# Spin-coated precursor thickness and its oxide yield

**Student:** My wafer carries a liquid precursor film and spins. I am told to find the wet thickness at which centrifugal thinning and evaporation are equally fast, and to convert the cations in that thickness into oxide. Why should that moment fix the final film? Liquid still flows outward afterwards.

**Lecturer:** Let us follow the cations through the whole process and see whether the rule survives. First the premises for the liquid:

1. The film is thin, initially flat, and turns with the wafer at constant angular speed $\omega$. Inertia of the radial flow and the Coriolis force are neglected.
2. The liquid is Newtonian, with constant viscosity $\eta$ and density $\rho$. It does not slip on the wafer, and the air exerts no shear on it.
3. Solvent leaves at a constant evaporation velocity $e$, the liquid volume lost per area and time. No cations evaporate.
4. Cations are mixed evenly through the thickness, starting at molar concentration $C$ everywhere. The dissolved precursor adds no volume to the liquid.
5. Liquid leaves freely at the rim.

Let $z$ be the height above the wafer, $r$ the distance from the axis and $h(t)$ the wet thickness.

**Student:** Then what drives the flow? Pressure as well as rotation?

**Lecturer:** Rotation. The surface is flat, so it has no capillary pressure, and the hydrostatic pressure depends on $h-z$, not on $r$. There is no radial pressure gradient. Viscous force balances centrifugal force:

$$\eta\,\frac{\partial^2 u}{\partial z^2}=-\rho\omega^2 r .$$

The radial velocity $u$ vanishes at $z=0$, and its slope vanishes at $z=h$. Integrating once from the surface gives

$$\frac{\partial u}{\partial z}=\frac{\rho\omega^2 r}{\eta}(h-z),$$

and integrating again from the wafer gives

$$u=\frac{\rho\omega^2 r}{\eta}\left(hz-\frac{z^2}{2}\right).$$

The volume flow per length of circumference is therefore

$$q=\int_0^h u\,dz=\frac{\rho\omega^2 r}{\eta}\left(\frac{h^3}{2}-\frac{h^3}{6}\right)=\frac{\rho\omega^2 r h^3}{3\eta}.$$

**Student:** The thinning rate I was given has a 2 in the numerator. You have none.

**Lecturer:** The 2 comes from the circular geometry. A ring between $r$ and $r+dr$ has area $2\pi r\,dr$. Its net loss by flow is $2\pi\,d(rq)$, and its loss by evaporation is $2\pi r e\,dr$. Dividing by the area,

$$\frac{dh}{dt}=-\frac1r\frac{\partial(rq)}{\partial r}-e .$$

Since $rq$ is proportional to $r^2$, its derivative brings down the 2:

$$\frac{dh}{dt}=-kh^3-e,\qquad k=\frac{2\rho\omega^2}{3\eta}.$$

The right side does not contain $r$, so the flat film stays flat.

**Student:** Fine. Setting $kh^3=e$ gives a thickness. But that is a definition, not a proof.

**Lecturer:** Agreed. Let us give it a name and claim nothing yet:

$$h_*=\left(\frac ek\right)^{1/3}=\left(\frac{3\eta e}{2\rho\omega^2}\right)^{1/3}.$$

Now count cations. Let $c(t)$ be their concentration and $s=ch$ their amount per area. Flow carries them out at the rate $cq$ per length of circumference, while evaporation removes none. The same ring balance gives

$$\frac{ds}{dt}=-\frac1r\frac{\partial(rcq)}{\partial r}=-ckh^3=-kh^2s .$$

Here $c$ came out of the derivative because it is uniform in $r$. It remains so, since neither balance depends on $r$.

**Student:** Two coupled equations in time. Do we need the whole history $h(t)$?

**Lecturer:** We can eliminate time. The thickness decreases steadily, so it can serve as the clock. Divide the second equation by the first:

$$\frac1s\frac{ds}{dh}=\frac{kh^2}{kh^3+e}=\frac{h^2}{h^3+h_*^3}=\frac13\frac{d}{dh}\ln\left(h^3+h_*^3\right).$$

The initial wet thickness is $h_0$, with $s=Ch_0$. Integration gives

$$s(h)=Ch_0\left(\frac{h^3+h_*^3}{h_0^3+h_*^3}\right)^{1/3}.$$

**Student:** Does the film actually reach $h=0$, or does it approach it forever?

**Lecturer:** It reaches it. The thickness falls at least as fast as $e$, so the liquid is gone no later than $t=h_0/e$. Setting $h=0$ gives the cations left on the wafer:

$$s_{\rm f}=\frac{Ch_0h_*}{(h_0^3+h_*^3)^{1/3}}
=Ch_*\left[1+\left(\frac{h_*}{h_0}\right)^3\right]^{-1/3}.$$

For $h_0/h_*\to\infty$ the bracket tends to 1, and

$$s_{\rm f}=Ch_* .$$

The crossover rule is the thick-initial-film limit of this model.

**Student:** I still object. By the time the film has thinned to $h_*$, evaporation has already concentrated the solution. Shouldn't you multiply $h_*$ by that higher concentration?

**Lecturer:** That would give the cations present at the crossover, not those that remain at the end. In the limit of large $h_0$, our formula at $h=h_*$ gives

$$s(h_*)=2^{1/3}Ch_*,\qquad c(h_*)=2^{1/3}C .$$

So the solution is indeed enriched by the factor $2^{1/3}$. Between the crossover and dryness, outward flow reduces the cation amount by the factor $2^{-1/3}$. Your objection about enrichment and your first objection about continuing flow cancel each other. The product of the **initial** concentration and $h_*$ remains.

The cation amount per area $s$, in units of $Ch_*$, is plotted here against the wet thickness $h/h_*$ in the limit of large $h_0$, so the process runs from right to left. While the film is thick, the curve follows the line $s=Ch$ of unchanged concentration. Around the crossover it bends away from that line, and it levels off at $Ch_*$ as the film dries.

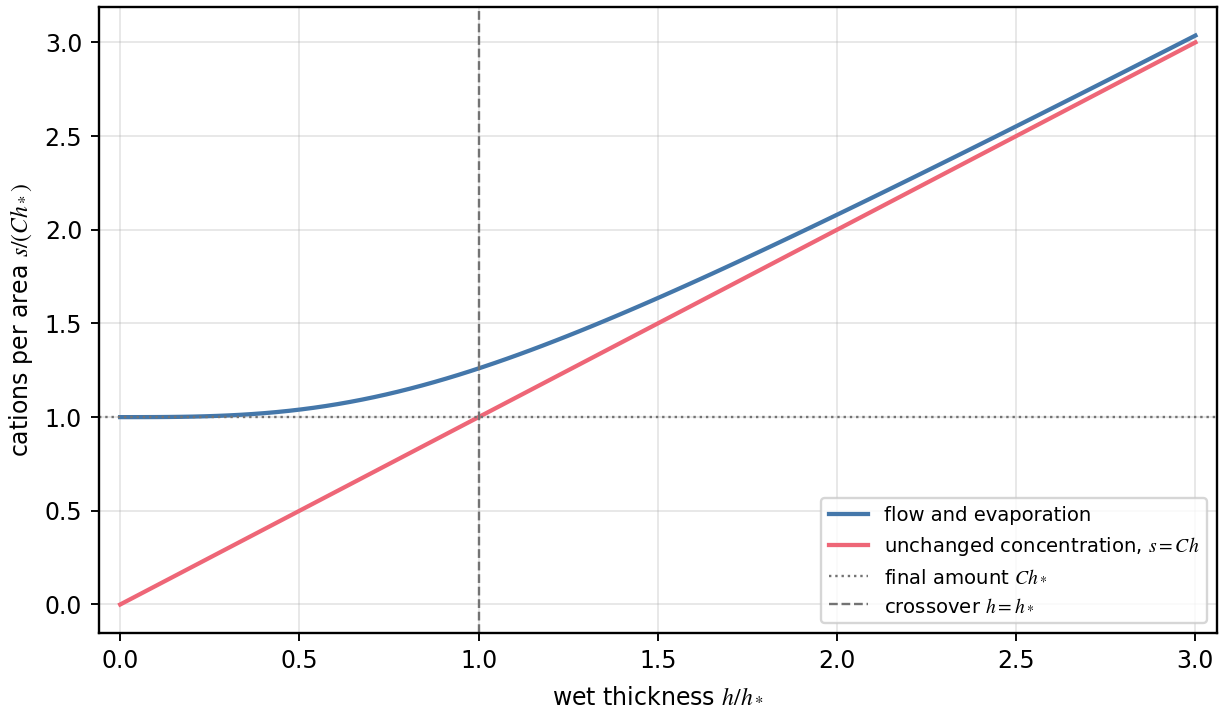

**Student:** That gives moles per area. How does it become an oxide thickness?

**Lecturer:** We need a premise for the anneal: every remaining cation ends in the oxide, all other precursor components leave, and the film keeps its lateral area. Let $M$ be the oxide mass per mole of cations and $\rho_{\rm ox}$ the density of the finished film. The oxide mass per area is $s_{\rm f}M$. Dividing by density gives the thickness

$$d=\frac{CM}{\rho_{\rm ox}}\,h_*
=\frac{CM}{\rho_{\rm ox}}\left(\frac{3\eta e}{2\rho\omega^2}\right)^{1/3}.$$

The dimensionless factor $CM/\rho_{\rm ox}$ is the oxide yield: oxide thickness per wet thickness $h_*$.

**Student:** For In-Ga-Zn oxide, is $M$ the mass of a mole of $\mathrm{InGaZnO_4}$?

**Lecturer:** One third of it, because a formula unit contains three cations and $C$ counts all cations together:

$$M=\frac{M_{\rm In}+M_{\rm Ga}+M_{\rm Zn}+4M_{\rm O}}{3}.$$

If the label on the bottle stated the concentration of each metal separately, $C$ would be the sum of the three.

**Student:** Now the speed. Your formula says $d\propto\omega^{-2/3}$. I was told $\omega^{-1/2}$. Which is it?

**Lecturer:** The first holds if $e$ is the same at every speed. The second holds if $e\propto\omega^{1/2}$, because then

$$d\propto\left(\frac{\omega^{1/2}}{\omega^2}\right)^{1/3}=\left(\omega^{-3/2}\right)^{1/3}=\omega^{-1/2}.$$

**Student:** And why would evaporation follow a square root? That looks chosen to make the exponent tidy.

**Lecturer:** It follows from vapour transport under further premises. Take the gas flow above the wafer as steady and laminar, as over an infinitely wide rotating disc. Let the vapour density be fixed at the liquid surface and far away, keep temperature and gas properties constant, and neglect the gas velocity caused by evaporation itself.

Let $y$ be the height above the liquid, $\nu$ the kinematic viscosity of the gas and $D$ the diffusivity of the vapour. In von Kármán's similarity solution the gas moves towards the disc with velocity

$$v_y=-\sqrt{\nu\omega}\,G(\zeta),\qquad \zeta=y\sqrt{\omega/\nu},$$

where the function $G$ does not depend on $\omega$ or $r$. The vapour density $g$ obeys $v_y\,dg/dy=D\,d^2g/dy^2$. Each derivative with respect to $y$ brings a factor $\sqrt{\omega/\nu}$, so

$$-\omega G\frac{dg}{d\zeta}=\frac{D\omega}{\nu}\frac{d^2g}{d\zeta^2}
\quad\Longrightarrow\quad
\frac{d^2g}{d\zeta^2}+\frac{\nu}{D}G\frac{dg}{d\zeta}=0 .$$

The speed has dropped out of the equation, and the boundary values do not contain it either. The slope $dg/d\zeta$ at the surface is thus independent of speed. With $\rho_{\rm s}$ the density of the liquid solvent,

$$e=-\frac{D}{\rho_{\rm s}}\left.\frac{dg}{dy}\right|_{0}
=\frac{D}{\rho_{\rm s}}\sqrt{\frac{\omega}{\nu}}\left(-\left.\frac{dg}{d\zeta}\right|_{0}\right)\propto\omega^{1/2}.$$

**Student:** Then give me a recipe. I have a 0.05 M In-Ga-Zn precursor and want 5 nm of oxide.

**Lecturer:** We take the molarity as the total cation concentration and In:Ga:Zn as 1:1:1. The atomic masses give $M$ = 104.6 g/mol. For a model film, use an assumed oxide density of 6 g/cm³. The yield is

$CM/\rho_{\rm ox}$ = 8.72 × 10⁻⁴.

The target therefore requires

$h_*=d\rho_{\rm ox}/(CM)$ = 5730 nm.

To find the speed, we need a model liquid. Its assumed viscosity is 0.002 Pa s, its assumed density is 1 g/cm³, and its assumed evaporation velocity is 1000 nm/s at a reference speed of 2000 revolutions per minute. That speed is $\omega_1$ = 209 rad/s, so the results at the reference speed are:

| Quantity | Value |
|---|---|
| Crossover wet thickness $h_*$ | 4090 nm |
| Oxide thickness $d_1$ | 3.57 nm |

**Student:** Too thin. So I slow down, but by the ratio of thicknesses or by its square?

**Lecturer:** By its square. From $d\propto\omega^{-1/2}$,

$$\omega_2=\omega_1\left(\frac{d_1}{d}\right)^2 .$$

This gives 1020 revolutions per minute.

**Student:** Let me check it without the scaling law. At the new speed the evaporation velocity also changes.

**Lecturer:** Yes. Multiplying the reference value by $\sqrt{\omega_2/\omega_1}$ gives $e$ = 713 nm/s. Put this and $\omega_2$ into the formula for $h_*$: the result is 5730 nm. Multiplication by the yield returns 5 nm of oxide.

**Student:** One last objection. You used an infinitely thick initial film, and my puddle is finite.

**Lecturer:** Then use the bracket we derived. For an assumed initial wet thickness of 0.1 mm, the oxide thickness is lower than the limiting value by the fraction

$$1-\left[1+\left(\frac{h_*}{h_0}\right)^3\right]^{-1/3},$$

which is 6.3 × 10⁻⁵. For this model precursor, the recipe is a spin speed of 1020 revolutions per minute for a 5 nm oxide layer.